An electron tunnels from valence to conduction band across a direct gap, in a uniform field and with no transverse wavevector. The model has two coupled bands with round parameters, a gap of 0.02 hartree and a reduced mass of 0.025, and belongs to no particular material. Its wavefunction decays at the rate $\kappa$, and the tunnelling probability is $e^{-B}$, where $B$ is the final height of a curve in the lower panel. What must we get right to trust $B$?

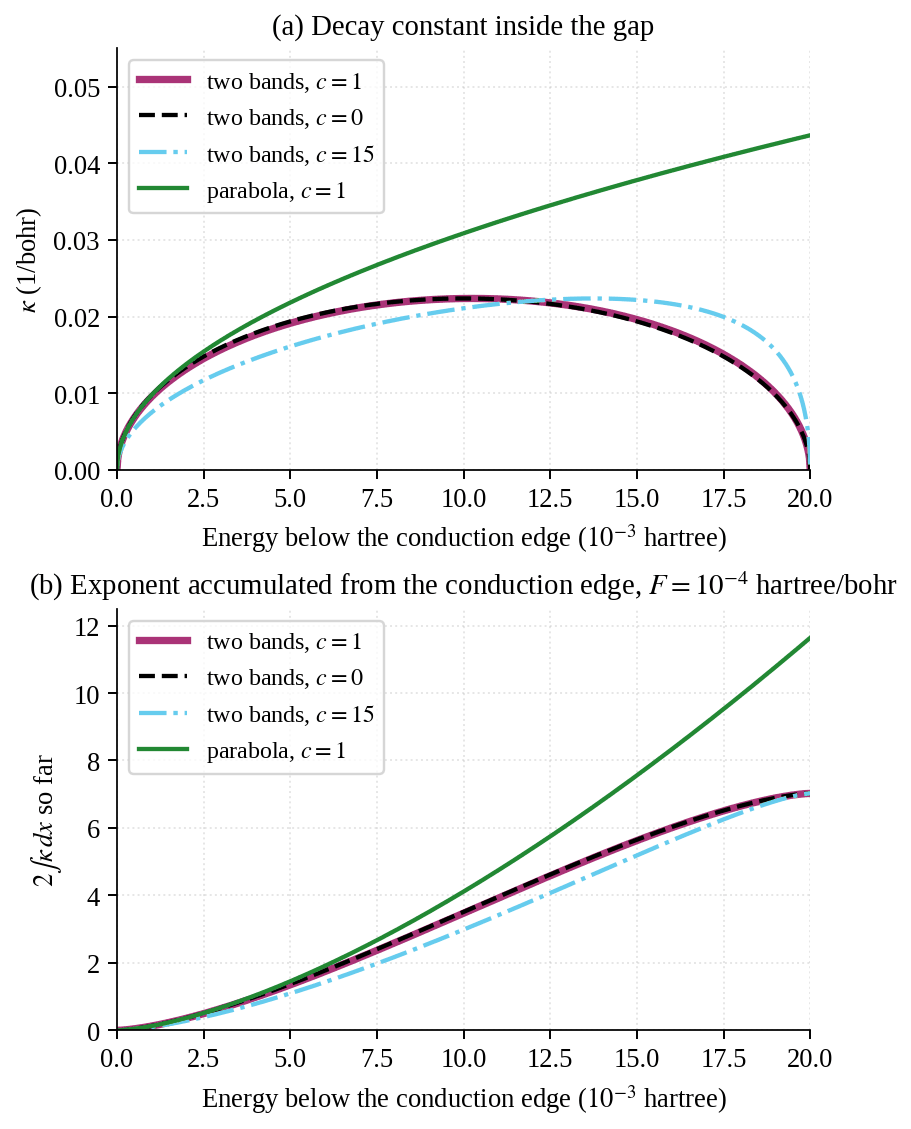

Start at the right edge of the lower panel. Read the vertical distance from green down to magenta, the two-band curve with the same conduction mass, and exponentiate it: the conduction-band parabola, carried across the whole gap, makes the probability about a hundred times too small. Now read the same distance at midgap, at 10. There it costs less than a factor of two. Nearly all the damage is done in the second half, where the upper panel shows green still climbing while the two-band curves turn back towards zero at the valence edge.

The factor of a hundred belongs to this field. Double the field and every exponent halves, so the hundred becomes ten.

Now the free-electron kinetic term, $ck^2/2$, common to both bands. Its physical strength is $c=1$: magenta, with the black $c=0$ curve lying almost on top of it. Light blue exaggerates it to $c=15$. At fixed reduced mass, that makes the valence mass seven times the conduction mass.

Lay a ruler across the upper panel at $\kappa=0.015$. Measure the width under black, then under light blue. The chord has slid to the right, but its length is the same. That holds at every height, so the areas are equal, and so are the final exponents below.

So drop the common term even when the masses are very unequal, provided the field is uniform across the 200 bohr of barrier. If the field varies there, different energies get different weights, and the cancellation is no longer exact.